**Student:** You claim that a plasma pushes gas out of the middle of a reactor. Electrons are light. How can they move xenon atoms?

**Lecturer:** Through the ions. Take a planar discharge with two cells, a centre and an edge, a distance $L$ apart. The process gas is xenon, and the edge gas pressure with the plasma on is $p_\text{edge}=$ 5 mTorr. The central plasma density is $n_0=$ 2 × 10¹⁷ m⁻³. I assume $k_BT_e=$ 2 eV, a gas temperature $T_g=$ 400 K and $L=$ 5 cm, with both temperatures uniform.

The premises are a steady state, singly charged ions, equal electron and ion densities, and no magnetic force. Inertia, ion pressure and drag of the walls on the gas are neglected, and the plasma density in the edge cell is set to zero.

**Student:** Then write the forces.

**Lecturer:** Per unit volume, at the face between the cells, with outward positive:

$$\text{electrons:}\quad \frac{n_0k_BT_e}{L}-e\bar n E=0$$

$$\text{ions:}\quad e\bar n E-f=0$$

$$\text{gas:}\quad -\frac{(N_e-N_c)k_BT_g}{L}+f=0$$

Here $\bar n=n_0/2$ is the mean plasma density at the face, $E$ is the field, and $f$ is the momentum per volume and time that ions give to the gas. $N_c$ and $N_e$ are the gas densities at centre and edge, with $N_e=p_\text{edge}/(k_BT_g)$. The three unknowns are $E$, $f$ and $N_c$.

Solving from the top down gives

$$E=\frac{2k_BT_e}{eL},\qquad f=\frac{n_0k_BT_e}{L},\qquad N_c=N_e-\frac{n_0T_e}{T_g}.$$

The electron pressure sets up the field, the field pulls the ions outward, and the ions drag the gas with them. In this model the field is 80 V/m and the drag is 1.28 Pa/m.

**Student:** The gas pressure is now lower in the centre. Gas should flow back in and erase the difference.

**Lecturer:** The pressure difference does push gas inward. The drag pushes it outward with equal strength, as the third equation says. The difference therefore persists as long as the drag does.

**Student:** But drag depends on collisions. Double the collision frequency and you should double the depletion.

**Lecturer:** Write $f=\bar n m_r\nu u$, with reduced mass $m_r$, momentum-transfer frequency $\nu$ and ion drift $u$ relative to the gas. The first two equations have already fixed $f$, so

$$u=\frac{2k_BT_e}{m_r\nu L}.$$

At fixed $n_0$ and $T_e$, doubling $\nu$ halves $u$ and leaves $f$ unchanged. The mass of xenon drops out of the depletion for the same reason.

**Student:** Electrons hit atoms too. You left that out.

**Lecturer:** Let them give the gas a force $g$ per volume. Then $-g$ enters the electron equation and $+g$ the gas equation. Adding all three equations cancels $E$, $f$ and $g$:

$$\frac{n_0k_BT_e}{L}-\frac{(N_e-N_c)k_BT_g}{L}=0.$$

The field and the ion drag change, but $N_c$ does not.

**Student:** Give me the size, then.

**Lecturer:** Dividing the density difference by $N_e$ gives

$$\frac{N_e-N_c}{N_e}=\frac{n_0k_BT_e}{p_\text{edge}}.$$

For this model that is 9.61 %. The gas density falls from 1.21 × 10²⁰ m⁻³ at the edge to 1.09 × 10²⁰ m⁻³ in the centre. The pressures are:

| Cell | Gas (Pa) | Electrons (Pa) | Sum (Pa) |
|---|---:|---:|---:|
| Centre | 0.603 | 0.0641 | 0.667 |
| Edge | 0.667 | 0 | 0.667 |

**Student:** The plasma density is 0.166 % of the edge gas density. How can the depletion be so much larger?

**Lecturer:** Pressure weights each density by its temperature. The depletion is $(n_0/N_e)(T_e/T_g)$, and here $T_e/T_g=$ 58.0.

**Student:** Two cells are still a cartoon. A real profile is smooth.

**Lecturer:** Then let $n(x)$ and $N(x)$ be smooth, under the same premises. The sum of the three force balances becomes

$$\frac{d}{dx}\left(Nk_BT_g+nk_BT_e\right)=0.$$

This is the general statement: the sum of gas and electron pressure is uniform. Integrate from the centre, where $n=n_0$, to the edge, where $n=0$:

$$(N_e-N_c)k_BT_g=-\int_0^L k_BT_e\frac{dn}{dx}\,dx=n_0k_BT_e.$$

A cosine and a parabola give the same integral, because the end values alone enter it. The two-cell result for $N_c$ therefore equals the smooth one, with no discretisation error.

The integration from centre to edge is drawn here as the gas pressure $Nk_BT_g$ for a cosine and a parabolic $n(x)$, with $n_0=$ 2 × 10¹⁷ m⁻³, $k_BT_e=$ 2 eV, $p_\text{edge}=$ 5 mTorr and $L=$ 5 cm held fixed. The two gas curves separate slightly on the way but share both end values. The distance from each curve up to the horizontal line is the electron pressure, which makes up the uniform sum.

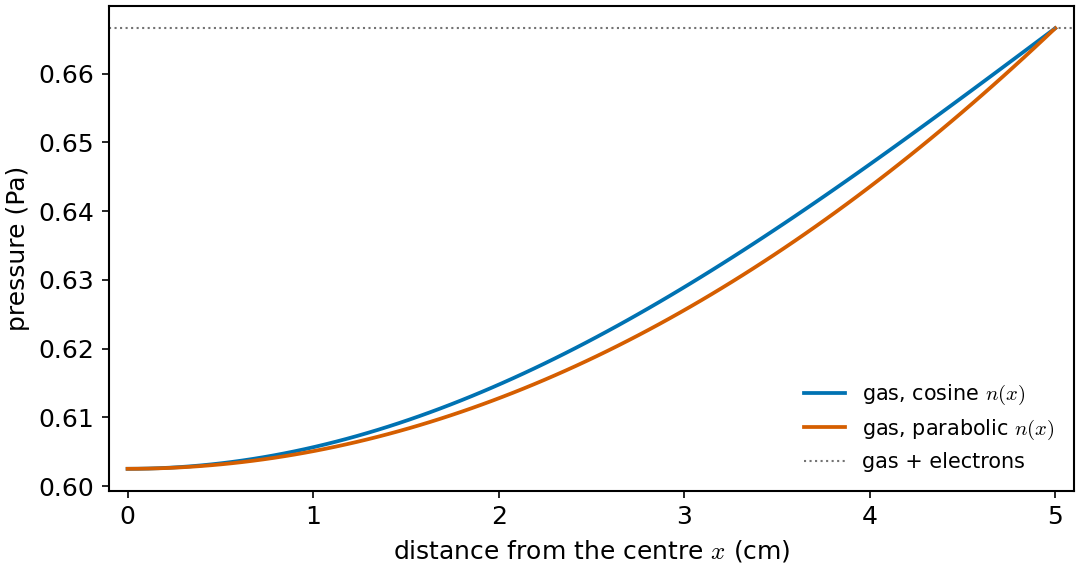

**Student:** So with enough plasma the centre is empty?

**Lecturer:** The formula gives $N_c=0$ at $n_0=p_\text{edge}/(k_BT_e)$, which is 2.08 × 10¹⁸ m⁻³ here. Above that density, at the same $T_e$ and $p_\text{edge}$, the balance would require a negative gas density. No steady state then satisfies all the premises together.